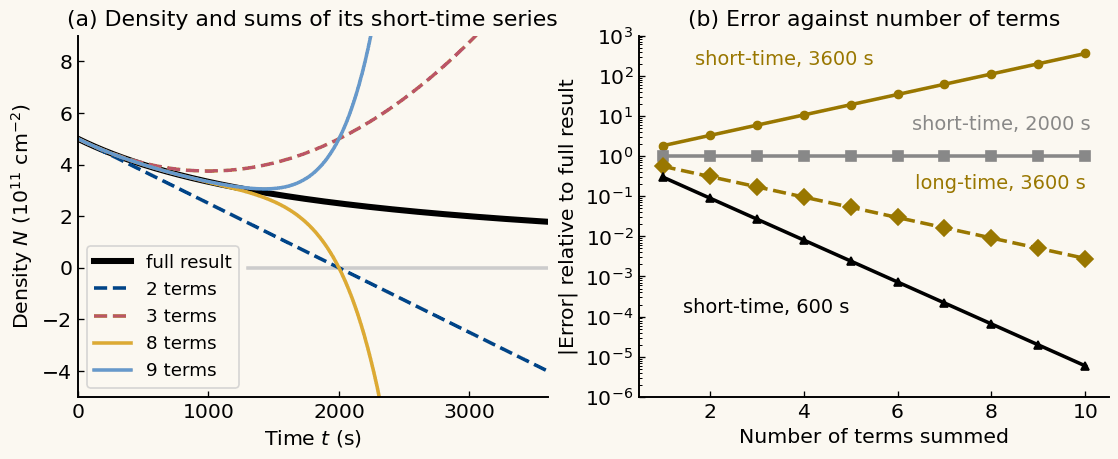

**Exercise**

Particles on a support merge in pairs. The black curve is their mean-field density $N(t)$ for a constant, size-independent kernel; the kernel and initial density are chosen model inputs. The short-time series runs in powers of $t$, the long-time series in powers of $1/t$.

You need $N$ at 3000 s with a truncation error below 1%. Continued to complex $t$, $N$ has a single singularity, a simple pole, and $N\to0$ as $|t|\to\infty$.

1. Locate the pole from the figure.
2. Decide which series can meet the target, and find the smallest number of terms that does.

**Solution**

*Distance of the pole.* In panel (b), the short-time errors shrink with added terms at 600 s and grow at 3600 s. The level grey row marks the boundary, so the radius of convergence is $R=2000$ s.

*Direction.* At that time in panel (a), the 2- and 8-term curves meet at one point, the 3- and 9-term curves at another. The black curve passes midway between them. Even and odd sums miss by equal amounts on opposite sides, so successive terms alternate in sign. The pole therefore lies on the negative real axis, at $t=-2000$ s.

*Form of the density.* With this pole and $N\to0$ far away,

$$N(t)=\frac{N(0)}{1+t/R}.$$

Both series are geometric. After $m$ terms, their relative errors are $(t/R)^m$ at short time and $(R/t)^m$ at long time.

*At 3000 s.* Each added short-time term multiplies the error by 1.5, so that series never meets the target. The long-time series requires

$$\left(\tfrac23\right)^m<0.01,\qquad m>\frac{\ln100}{\ln1.5}=11.4,$$

hence **12 terms**, with an error of 0.8%.

Many expect a density that is smooth at every later time to have a Taylor series that works at every later time. Here a pole before the start of the process sets the limit. Since $N$ varies inversely with distance from that pole, the series fails from exactly the time at which the black curve has fallen to half its initial height.